# Appendix: Limits and scaling of the Cramér–Rao bound on a growth rate read from reflectance fringes

## A.1 Signal and premises

A transparent film of real index $n$ grows at a constant rate $G$ on a semi-infinite substrate of real index $n_s$, with $1<n<n_s$. Light of vacuum wavelength $\lambda$ falls on it at normal incidence from a medium of unit index. The Fresnel coefficients are $r_1=(1-n)/(1+n)$ and $r_2=(n-n_s)/(n+n_s)$, and their product $q=r_1r_2$ lies between 0 and 1. At thickness $d$ the round-trip phase is $\psi=4\pi nd/\lambda$. The Airy formula and its Fourier series are

$$R=1-\frac{(1-r_1^2)(1-r_2^2)}{1+q^2+2q\cos\psi}=1-K-2K\sum_{m\ge1}(-q)^m\cos m\psi, \tag{1}$$

with $K=(1-r_1^2)(1-r_2^2)/(1-q^2)$. The fundamental has amplitude $A=2Kq$, half its peak-to-peak swing, and harmonic $m$ has magnitude $Aq^{m-1}$. One fringe corresponds to a thickness $d_f=\lambda/2n$, and the phase advances at the angular frequency $\omega=4\pi nG/\lambda$.

Sections A.2 to A.5 take a pure sinusoid as their premise. A run of duration $T=N\Delta$ contains $N\ge4$ readings at the times $t_k=[k-(N-1)/2]\Delta$, $k=0,\dots,N-1$:

$$y_k=\mu_k+\varepsilon_k,\qquad \mu_k=B+A\cos(\omega t_k+\varphi). \tag{2}$$

The errors $\varepsilon_k$ are independent and Gaussian, with zero mean and standard deviation $s$. The offset $B$, the amplitude $A$, the mid-run phase $\varphi$ and $\omega$ are unknown, while $n$, $\lambda$ and $s$ are known. The condition $0<\omega\Delta<\pi$ excludes aliasing. The symbol $\sigma_G$ denotes the Cramér–Rao lower bound on the standard error of any unbiased estimate of $G$.

## A.2 Dimensional analysis

The quantities $G$, $T$, $n$ and $\lambda$ enter the phase in Eq. (2) through one dimensionless group, the number of fringes $M$, or equivalently the half sweep of phase $x$:

$$M=\frac{GT}{d_f},\qquad x=\pi M=\frac{\omega T}{2}.$$

The Fisher matrix $J_{ij}=s^{-2}\sum_k\partial_i\mu_k\,\partial_j\mu_k$ does not contain $B$. Multiplying all readings by a constant changes $A$ and $s$ together and leaves the information on $G$ unchanged. Since $J\propto s^{-2}$, it follows that

$$\frac{\sigma_G}{G}=\frac{s}{A}\,f(M,N,\varphi).$$

The bound is therefore linear in $s/A$, and the crossovers of model (2) lie in $M$, $N$ and $\varphi$.

## A.3 The bound at finite $N$ and $M$

By the Cramér–Rao theorem, an unbiased estimate of $\omega$ has a variance of at least $(J^{-1})_{\omega\omega}$ when $J$ is nonsingular. By the Schur complement formula, this equals $s^2$ divided by the squared length of the part of the vector $\partial_\omega\mu_k$ that is orthogonal to the other three derivatives. With $u=2t/T$, those three span the functions $1$, $\cos xu$ and $\sin xu$, and

$$\partial_\omega\mu=-\frac{AT}{2}\left(\cos\varphi\;u\sin xu+\sin\varphi\;u\cos xu\right).$$

The grid is symmetric about $u=0$, so even and odd functions are orthogonal. The even term is projected off $1$ and $\cos xu$, and the odd term off $\sin xu$. Let $\perp$ mark these residuals and $\langle\cdot\rangle$ the mean over readings, and define

$$\eta_e=6\langle(u\sin xu)_\perp^2\rangle,\qquad \eta_o=6\langle(u\cos xu)_\perp^2\rangle .$$

The squared length is then $NA^2T^2\eta/24$, with $\eta=\eta_e\cos^2\varphi+\eta_o\sin^2\varphi$. Conversion from $\omega$ to $G$ gives

$$\sigma_G=\frac{\sigma_0}{\sqrt\eta},\qquad \sigma_0=\frac{\lambda\sqrt{24}\,s}{4\pi nAT\sqrt N}. \tag{3}$$

The required means follow from $\langle u^2\rangle=(1-N^{-2})/3$ and from the geometric sum

$$S(z)=\langle\cos zu\rangle=\frac{\sin z}{N\sin(z/N)},$$

whose derivatives are $S'=-\langle u\sin zu\rangle$ and $S''=-\langle u^2\cos zu\rangle$. With subscripts 1 and 2 for evaluation at $z=x$ and $z=2x$, the projections give

$$\eta_o=3\left(\langle u^2\rangle-S_2''\right)-\frac{3S_2'^2}{1-S_2}, \tag{4}$$

$$\eta_e=3\left(\langle u^2\rangle+S_2''\right)-6S_1'^2-\frac{3\left(S_2'-2S_1S_1'\right)^2}{1+S_2-2S_1^2}. \tag{5}$$

*Dense sampling* means $N\to\infty$ at fixed $x$, for which $S=\sin z/z$ and $\langle u^2\rangle=1/3$.

## A.4 The number of fringes

### Many fringes

Let $N$ grow at fixed $\omega\Delta=2x/N$. Then $S$ and its derivatives are of order $1/N$ at both arguments, and $S_2''=-\sin 2x/(N\sin\omega\Delta)+O(N^{-2})$. The squared terms in Eqs. (4) and (5) are of second order, so

$$\eta=1-\frac{3\sin2x\,\cos2\varphi}{N\sin\omega\Delta}+O(N^{-2}). \tag{6}$$

Thus $\sigma_G\to\sigma_0$ when $N\sin\omega\Delta\gg1$, which requires many fringes and a frequency away from the aliasing limit. In this regime

$$\frac{\sigma_0}{G}=\frac{\sqrt6}{\pi}\,\frac{s}{A}\,\frac{1}{M\sqrt N}.$$

The absolute error $\sigma_0$ is independent of $G$. It falls as $T^{-1}$ at fixed $N$ and as $T^{-3/2}$ at fixed $\Delta$. The corresponding error $T\sigma_0$ in the thickness grown depends on the duration through $N$ alone.

For dense sampling, $N\sin\omega\Delta$ becomes $2\pi M$, and

$$\frac{\sigma_G}{\sigma_0}=1+\frac{3\sin2\pi M\,\cos2\varphi}{4\pi M}+O(M^{-2}).$$

The envelope of this first correction drops to 1 % at $M=$ 23.9. For a whole number of fringes the first correction vanishes. There $S_1=S_2=0$, $S_1'^2=1/x^2$, $S_2'=1/2x$ and $S_2''=-1/2x^2$, which give

$$\eta_o=1+\frac{3}{4\pi^2M^2},\qquad \eta_e=1-\frac{33}{4\pi^2M^2}.$$

Since $\eta_o>1>\eta_e$ here, the bound at finite $M$ can lie on either side of its limit $\sigma_0$.

### A fraction of a fringe

Take dense sampling and $x\ll1$. Subtracting a function that is projected out leaves a residual unchanged, so the two terms may be replaced by

$$u\cos xu-\frac{\sin xu}{x}=-\frac{x^2}{3}\left(u^3-\frac{x^2u^5}{10}+\dots\right),$$

$$u\sin xu-\frac{2(1-\cos xu)}{x}=-\frac{x^3}{12}\left(u^4-\frac{x^2u^6}{15}+\dots\right).$$

Expand the brackets in Legendre polynomials $P_l(u)$. A multiple of $\sin(xu)/x=u-x^2u^3/6+\dots$ removes $P_1$ from the first. A constant and a multiple of $2(1-\cos xu)/x^2=u^2-x^2u^4/12+\dots$ remove $P_0$ and $P_2$ from the second. What remains is $\tfrac25(1-x^2/90)P_3$ and $\tfrac{8}{35}(1-3x^2/154)P_4$, together with other components of order $x^2$ that enter the mean squares at order $x^4$. With $\langle P_l^2\rangle=1/(2l+1)$,

$$\eta_o=\frac{8x^4}{525}\left(1-\frac{x^2}{45}+\dots\right),\qquad \eta_e=\frac{8x^6}{3^3\cdot5^2\cdot7^2}\left(1-\frac{3x^2}{77}+\dots\right). \tag{7}$$

The two contributions to $\eta$ are equal at $|\tan\varphi|=x/\sqrt{63}$, to leading order. For $|\tan\varphi|$ well above this value the odd term dominates, and $\sigma_G\propto T^{-7/2}$ at fixed $\Delta$, $G$ and $\varphi$. For a run centred on a reflectance extremum, $\sin\varphi=0$ and $\sigma_G\propto T^{-9/2}$.

A run that starts on the bare substrate has $\psi=0$ at $t=-T/2$, so the true phase is $\varphi=x$; the estimator still treats it as unknown. Both terms are then of order $x^6$. They add to $\eta\simeq512x^6/(3^3\cdot5^2\cdot7^2)$, and again $\sigma_G\propto T^{-9/2}$.

### Crossover

Define the crossover as the point where the leading small-$x$ term reaches the many-fringe value $\eta=1$.

| Placement of the run | Leading term of $\eta$ | Crossover $M$ |
|---|---|---|
| Centred midway between extrema | $8x^4/525$ | 0.906 |
| Centred on an extremum | $8x^6/(3^3\cdot5^2\cdot7^2)$ | 1.28 |
| Started on the bare substrate | $512x^6/(3^3\cdot5^2\cdot7^2)$ | 0.638 |

## A.5 The sampling interval

Equation (6) covers the range between dense sampling and the aliasing limit of two readings per fringe. To approach that limit, put $\omega\Delta=\pi-2\delta/N$, so that $\delta/\pi=N/2-M$, and take $N$ odd. With the integer $j=k-(N-1)/2$,

$$\cos xu=(-1)^j\cos\delta u,\qquad \sin xu=-(-1)^j\sin\delta u .$$

As $N\to\infty$ at fixed $\delta$, the alternating sign makes these functions orthogonal to the offset and cancels from all other products. The odd residual is then the one found above, with $\delta$ in place of $x$. In the even part, $u\sin\delta u=\delta(u^2-\delta^2u^4/6+\dots)$ is projected off $\cos\delta u$ alone, which leaves $\tfrac23\delta(1+\delta^2/42)P_2$ and other components of order $\delta^3$. For $\delta\ll1$,

$$\eta_e=\frac{8\delta^2}{15}\left(1+\frac{\delta^2}{21}+\dots\right),\qquad \eta_o=\frac{8\delta^4}{525}\left(1-\frac{\delta^2}{45}+\dots\right).$$

The bound therefore diverges at two readings per fringe, whatever the phase. The leading terms reach unity at $N/2-M=$ 0.436 for the even part and 0.906 for the odd part. As a fraction of the allowed frequency range, the affected band shrinks as $1/N$.

## A.6 Optical parameters

Each of the following extensions is applied separately to model (2), with dense sampling and many fringes.

### Interface contrast

Restore the harmonics of Eq. (1), with their amplitudes as further unknowns. Different harmonics are orthogonal on averaging over fringes, and harmonic $m$ contributes to $\partial_\omega\mu$ with magnitude $mAq^{m-1}|t|$. Because $\langle u\rangle=0$, the projections on the other derivatives vanish in this limit. The contributions add in quadrature, and $\eta$ is replaced by

$$H(q)=\sum_{m\ge1}m^2q^{2(m-1)}=\frac{1+q^2}{(1-q^2)^3}. \tag{8}$$

For weak interfaces $H=1+4q^2+\dots$, so $\sigma_G=\sigma_0(1-2q^2+\dots)$. As $q\to1$,

$$H=\frac{1+(1-q)/2+\dots}{4(1-q)^3}.$$

The higher harmonics together carry as much information as the fundamental when $H=2$, at $q=$ 0.406. As the film approaches the index of the substrate, $A\simeq2(1-r_1^2)r_1r_2$, and $\sigma_0$ diverges as $1/(n_s-n)$.

### Absorption

Give the film an extinction coefficient $\kappa\ll n$. To first order in $r_2$, the offset stays constant and the fringe amplitude decays as $e^{-4\pi\kappa d/\lambda}$. Let $A$ be the initial amplitude, and write the envelope as $Ae^{-av}$, where $v=t/T+1/2$, $a=\gamma T$ and $\gamma=4\pi\kappa G/\lambda$.

On averaging over fringes, the derivatives with respect to $B$, $A$ and $a$ are orthogonal to $\partial_\omega\mu$. Projecting off the phase derivative subtracts the mean time, weighted by the squared envelope. With $I_l=\int_0^1v^le^{-2av}\,dv$, the factor $\eta$ becomes

$$D(a)=12\left(I_2-\frac{I_1^2}{I_0}\right)=\frac{3\left(1-e^{-2a}\right)}{2a}\left(\frac1{a^2}-\frac1{\sinh^2a}\right). \tag{9}$$

For weak absorption $D=1-a+\dots$, so $\sigma_G=\sigma_0(1+a/2+\dots)$. For strong absorption

$$D=\frac{3}{2a^3}\left[1-(1+4a^2)e^{-2a}+\dots\right].$$

The leading terms cross at $a=(3/2)^{1/3}$, which is the thickness $d_\kappa=(3/2)^{1/3}\lambda/4\pi\kappa$. At fixed $\Delta$ the factor $a^{-3}$ cancels the growth of $NT^2=T^3/\Delta$, and beyond $d_\kappa$ the bound levels off at

$$\sigma_\infty=\frac{\lambda s\sqrt{\gamma^3\Delta}}{\pi nA}.$$

### Uncertain index

With a free amplitude, Eq. (2) determines the product $nG$ and does not separate its factors. Suppose that an independent Gaussian measurement supplies $n$ with standard error $\sigma_n$. The information on $\omega$ and $n$ is then diagonal, and $G=\lambda\omega/4\pi n$ gives the combined bound

$$\frac{\sigma_{\rm tot}^2}{G^2}=\frac{\sigma_G^2}{G^2}+\frac{\sigma_n^2}{n^2}. \tag{10}$$

This step holds for any $\eta$. For $\eta=1$ and fixed $\Delta$, the two terms are equal at

$$T_*=\left[24\Delta\left(\frac{s\,n}{A\,\omega\,\sigma_n}\right)^2\right]^{1/3}. \tag{11}$$

For $T\ll T_*$, still with many fringes, $\sigma_{\rm tot}=\sigma_0[1+\tfrac12(T/T_*)^3+\dots]$. For $T\gg T_*$, $\sigma_{\rm tot}=(G\sigma_n/n)[1+\tfrac12(T_*/T)^3+\dots]$, so the index sets a floor that a longer run does not lower.

## A.7 A model of PECVD silicon nitride at 670 nm

Consider a model of plasma-enhanced chemical vapour deposition of nitride, monitored at $\lambda=$ 670 nm. The assumed film index is $n=$ 2.0, and the assumed real substrate index is $n_s=$ 3.8. The growth rate $G=$ 1 nm/s, the sampling interval $\Delta=$ 1 s and the reflectance noise $s=$ 0.005 are also assumed. All results below belong to this model.

Equation (1) gives $q=$ 0.103 and $A=$ 0.168. One fringe spans 167.5 nm and lasts 167.5 s. A run of 1000 s covers 5.97 fringes, for which Eq. (3) gives $\sigma_0=$ 1.23 × 10⁻⁴ nm/s, equivalent to 0.123 nm in the thickness grown.

For runs started on the bare substrate, Eqs. (3) to (5) give the following values.

| $T$ (s) | $M$ | $\sigma_0/G$ | $\eta$ | $\sigma_G/G$ |
|---|---|---|---|---|
| 25 | 0.149 | 0.0311 | 1.48 × 10⁻⁴ | 2.55 |
| 50 | 0.299 | 0.0110 | 0.00753 | 0.127 |
| 100 | 0.597 | 0.00389 | 0.160 | 0.00971 |
| 250 | 1.49 | 9.83 × 10⁻⁴ | 0.912 | 0.00103 |
| 1000 | 5.97 | 1.23 × 10⁻⁴ | 0.991 | 1.23 × 10⁻⁴ |

The crossover from the $T^{-9/2}$ law to the $T^{-3/2}$ law lies at 107 s, or 107 nm of film. In the shortest run the bound exceeds $\sigma_0$ by a factor of 82.1, whereas in the longest the ratio $\sigma_G/\sigma_0$ is 1.004.

Including the harmonics through Eq. (8) multiplies the many-fringe bound by 0.979. An assumed extinction coefficient $\kappa=$ 0.01 gives $a=$ 0.188 for the longest run, and Eq. (9) then multiplies the many-fringe bound by 1.099. The absorption crossover is at $d_\kappa=$ 6100 nm, beyond the 1000 nm grown, and the limiting error is $\sigma_\infty=$ 8.15 × 10⁻⁶ nm/s.

With an assumed index uncertainty $\sigma_n=$ 0.002, Eq. (11) gives $T_*=$ 247 s, or 1.48 fringes. Equating the two terms of Eq. (10) with the full $\eta$ of the transparent film, and treating $N$ as continuous, places the crossover at 266 s. In the longest run the index term exceeds the noise term by a factor of 8.10 in standard error, and the combined bound is $\sigma_{\rm tot}/G=$ 0.00101.

The run duration $T$ is varied in the figure, which shows the relative bounds for a transparent film started on the bare substrate, at fixed $G=$ 1 nm/s, $\Delta=$ 1 s and $s=$ 0.005. The bound $\sigma_G/G$ follows the $T^{-9/2}$ law in short runs and joins the many-fringe $T^{-3/2}$ law beyond their crossing at 107 s. The combined bound for $\sigma_n=$ 0.002 follows it at first, but beyond about 266 s levels off towards the floor $\sigma_n/n=$ 0.001.

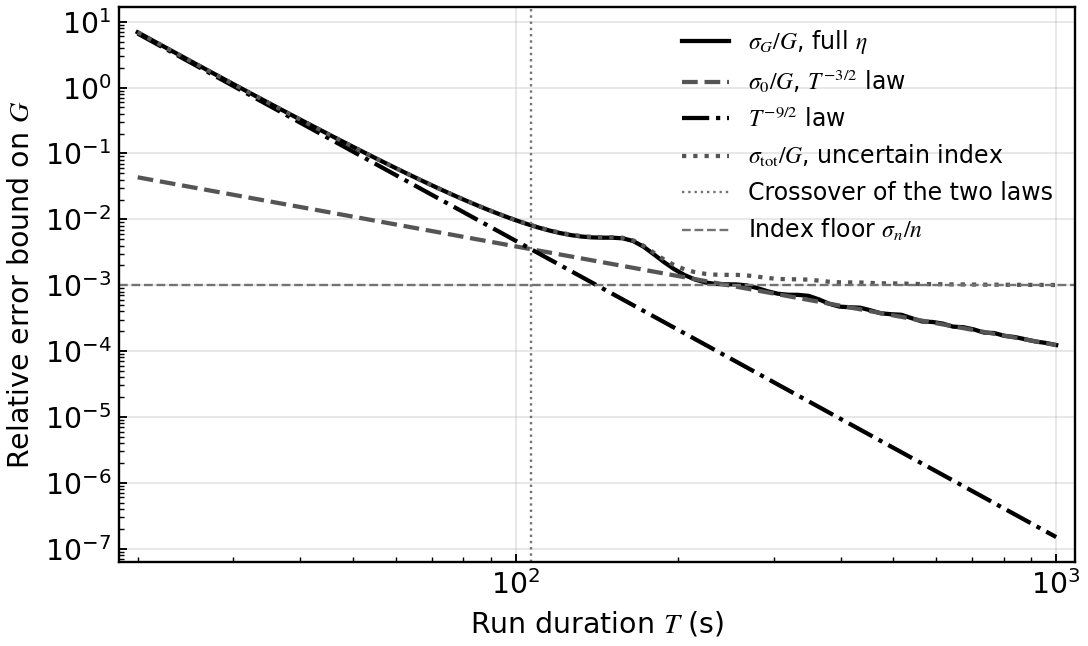

